\section*{Appendix: Two-line resolution of sequential multiphoton writing}

\subsection*{Model and single line}

A focus of $1/e^2$ intensity radius $w$ has, in the focal plane, the intensity
\begin{equation}
I(x,y)=I_0\exp\left[-\frac{2(x^2+y^2)}{w^2}\right].
\end{equation}
It moves along $y$ at constant speed $v$ and writes infinitely long straight lines. Three assumptions define the model resist. Dose accumulates at the rate $\kappa I^N$, with constant $\kappa$ and order $N$. The doses of successive passes add, without decay, diffusion or depletion. Development retains the material where the dose exceeds a sharp threshold $D_{\mathrm{th}}$.

One pass along $x=0$ deposits
\begin{equation}
D_1(x)=\frac{\kappa}{v}\int_{-\infty}^{\infty}I^N\,dy=D_0\,e^{-2Nx^2/w^2},
\qquad
D_0=\frac{\kappa I_0^N w}{v}\sqrt{\frac{\pi}{2N}} .
\label{eq:single}
\end{equation}
For $\rho=D_0/D_{\mathrm{th}}>1$ the retained line has the width
\begin{equation}
W=\frac{w}{\sqrt N}\sqrt{2\ln\rho},
\label{eq:width}
\end{equation}
which tends to zero as $\rho\to1$.

\subsection*{Two equal lines}

Let two equal passes run in sequence along $x=\pm d/2$. With $u=2\sqrt N\,x/w$ and $b=\sqrt N\,d/w$, their summed dose is
\begin{equation}
\frac{D}{D_0}=e^{-(u+b)^2/2}+e^{-(u-b)^2/2}=2e^{-(u^2+b^2)/2}\cosh bu ,
\label{eq:pair}
\end{equation}
so that
\begin{equation}
\frac{\partial\ln D}{\partial u}=b\tanh bu-u .
\label{eq:slope}
\end{equation}
For $b\le1$ and $u>0$ we have $b\tanh bu<b^2u\le u$. The dose then falls monotonically on both sides of the centre, and any threshold retains one strip or nothing. For $b>1$ the function $b\tanh bu$ starts with a slope above unity and is concave and bounded for $u>0$. Equation~\eqref{eq:slope} then has one positive zero, $u_*=b\tanh bu_*$, and the dose has maxima at $\pm u_*$ with a minimum between them. A central dip therefore exists if and only if
\begin{equation}
d>d_c=\frac{w}{\sqrt N}.
\label{eq:limit}
\end{equation}
The threshold is absent from this condition, so narrowing a single line by thresholding does not relax it.

Two separate lines develop when $D_{\mathrm{th}}$ lies between the minimum and the lower of the two maxima. We call the ratio of that maximum to the minimum the dose window $\Lambda$: it is the factor over which both doses can be scaled together while two lines develop. For equal lines,
\begin{equation}
\Lambda=e^{-u_*^2/2}\cosh bu_* ,
\qquad
\frac{d\ln\Lambda}{db}=u_*\tanh bu_*=\frac{u_*^2}{b}>0 .
\label{eq:window}
\end{equation}
The shift of $u_*$ does not contribute to the derivative, because the dose is stationary there. At fixed $d$, a smaller $d_c$ thus gives a wider window.

\subsection*{Question}

Take four-photon-like initiation, $N=4$, at the wavelength $\lambda=800$~nm with $w=400$~nm, an assumed dose ratio $\rho=1.2$, and a separation $d=300$~nm. In this reference state $d_c=200$~nm, $W=121$~nm and $\Lambda=1.558$; two lines develop for $\rho$ between 0.988 and 1.54.

Let $d_{\lim}$ denote the separation above which a dip exists under given conditions. In which direction, and by how much, do $d_{\lim}$ and $\Lambda$ respond to each of the following changes, made one at a time?
\begin{enumerate}
\item[(a)] The power of both passes is lowered by 4\%.
\item[(b)] The order falls to $N=2$, with the power reset to keep $\rho$.
\item[(c)] The wavelength is halved to 400~nm, again at fixed $\rho$. Assume that $w/\lambda$ and the total photon energy $Nhc/\lambda$ of an initiation event stay fixed.
\item[(d)] The second pass has 5\% more power than the first.
\item[(e)] The two lines are written simultaneously by mutually incoherent foci moving side by side. Assume that the resist responds to the time-averaged intensity, so that $I$ in the rate $\kappa I^N$ is the sum of the intensities of the two foci.
\end{enumerate}

\subsection*{Answers}

\paragraph{(a) Lower power.}
\emph{Prediction.} A common factor in the dose moves no extremum and cancels from $\Lambda$, so neither $d_{\lim}$ nor $\Lambda$ changes. The single line narrows: to first order, a fractional power cut $\epsilon$ subtracts $N\epsilon=0.16$ from $\ln\rho=0.182$, which by Eq.~\eqref{eq:width} leaves a fraction 0.35 of the width.

\emph{Calculation.} The dose ratio becomes $\rho(1-\epsilon)^N=1.019$, and $W=39.0$~nm, a fraction 0.32 of the reference width. The limit stays at 200~nm. Two such lines placed at that separation, where $b=1$, merge: setting Eq.~\eqref{eq:pair} equal to $D_{\mathrm{th}}/D_0$ gives a single strip 279~nm wide.

\paragraph{(b) Lower order.}
\emph{Prediction.} A lower power of the intensity suppresses the flanks of the spot less strongly. Halving $N$ multiplies both $d_c$ and $W$ by $\sqrt2$. It reduces $b$ by the same factor, so the window shrinks by Eq.~\eqref{eq:window}.

\emph{Calculation.} Equation~\eqref{eq:limit} gives $d_{\lim}=283$~nm. At the chosen separation $b$ falls from 1.50 to 1.06. The dip survives, with $\Lambda=1.010$.

\paragraph{(c) Shorter wavelength.}
\emph{Prediction.} The smaller spot and the lower order act in opposite directions. The assumptions give $w\propto\lambda$ and $N\propto\lambda$, hence $d_c\propto\sqrt\lambda$. The spot size prevails: the limit falls by the factor $\sqrt2$ and the window widens.

\emph{Calculation.} With $w=200$~nm and $N=2$, we find $d_{\lim}=141$~nm, $b=2.12$ and $\Lambda=4.744$.

\paragraph{(d) Unequal passes.}
A fractional power excess $\delta$ multiplies the dose of the line at $u=b$ by $r=(1+\delta)^N=1.22$. With $\eta=\frac12\ln r$, the sum becomes
\begin{equation}
\frac{D}{D_0}=2\sqrt r\,e^{-(u^2+b^2)/2}\cosh(bu+\eta).
\label{eq:unequal}
\end{equation}
Its stationary points obey $u=b\tanh z$ with $z=bu+\eta$, that is,
\begin{equation}
\eta=z-b^2\tanh z .
\label{eq:stationary}
\end{equation}
A dip requires three solutions.

\emph{Prediction.} The imbalance tilts the profile and removes a shallow dip, so the limit rises. For $b$ near 1 and small $z$, the right side of Eq.~\eqref{eq:stationary} is $-2(b-1)z+z^3/3$ to leading order, with a local maximum $\frac23[2(b-1)]^{3/2}$. Equating this to $\eta$ gives
\begin{equation}
\frac{d_{\lim}}{d_c}-1\simeq\frac12\left(\frac34\ln r\right)^{2/3},
\label{eq:estimate}
\end{equation}
a rise of 13.9\%. Because of the exponent $2/3$, the response has infinite slope at $r=1$. For the window, $\partial\ln D/\partial\eta=1+u/b$ at a stationary point, and the weaker maximum starts at $-u_*$ while the minimum starts at zero. To first order $\ln\Lambda$ therefore falls by $\eta u_*/b$, which predicts $\Lambda\simeq1.42$.

\emph{Calculation.} For $b>1$ the right side of Eq.~\eqref{eq:stationary} has its local maximum at $z=-t$, where $\cosh t=b$ and $t>0$. Its value there is $\sinh t\cosh t-t$, which increases with $t$. Three solutions exist when this value exceeds $\eta$, so
\begin{equation}
d_{\lim}=d_c\cosh t,\qquad \sinh2t-2t=\ln r .
\label{eq:fold}
\end{equation}
The root is $t=0.518$, giving $d_{\lim}=227$~nm, a rise of 13.7\%, more than twice the relative power excess. At the chosen separation, Eq.~\eqref{eq:unequal} evaluated at the weaker maximum and at the minimum gives $\Lambda=1.422$.

\paragraph{(e) Simultaneous writing.}
\emph{Prediction.} Under the stated assumption, the intensities add before the $N$-th power is taken. An increasing function of the intensity cannot create a dip that the intensity lacks. The gain $\sqrt N$ in Eq.~\eqref{eq:limit} is therefore lost, and the limit doubles.

\emph{Calculation.} The two foci share their dependence on $y$, so the scan integral factors out and
\begin{equation}
D(x)\propto\left[e^{-2(x+d/2)^2/w^2}+e^{-2(x-d/2)^2/w^2}\right]^N .
\end{equation}
The extrema lie at those of the bracket, which is Eq.~\eqref{eq:pair} for order 1. Hence $d_{\lim}=w=400$~nm. The chosen separation is below this limit, and no threshold yields two lines.

\subsection*{Comparison}

The table lists the width $W$ of each line written alone, the limit, and the window at $d=300$~nm.

\begin{center}
\begin{tabular}{lcccc}
\hline
Condition & $W$ (nm) & $d_{\lim}$ (nm) & Change of $d_{\lim}$ (\%) & $\Lambda$\\
\hline
Reference & 121 & 200 & -- & 1.558\\
(a) Lower power & 39.0 & 200 & 0 & 1.558\\
(b) Lower order & 171 & 283 & $+41.4$ & 1.010\\
(c) Shorter wavelength & 85.4 & 141 & $-29.3$ & 4.744\\
(d) Unequal passes & 121, 174 & 227 & $+13.7$ & 1.422\\
(e) Simultaneous & 121 & 400 & $+100$ & no dip\\
\hline
\end{tabular}
\end{center}

Change (a) alters $W$ at fixed $d_{\lim}$, and change (e) alters $d_{\lim}$ at fixed $W$. In this model the width of an isolated line therefore does not determine the two-line resolution.

The separation $d$ is varied in the figure, which shows the window $\Lambda$ for the reference state ($N=4$, $w=400$~nm) and for each change, with $\Lambda=1$ drawn where no dip exists. Each curve leaves unity at its own $d_{\lim}$, from 141 nm for the shorter wavelength to 400 nm for simultaneous writing, and then rises with $d$. The vertical line at $d=300$~nm meets the curves at the tabulated windows; it lies just above the limit of (b) and below that of (e).

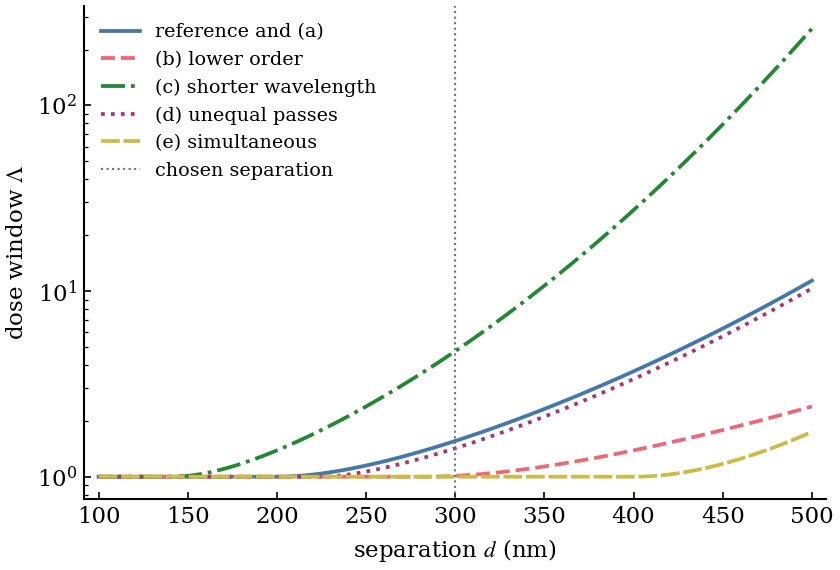

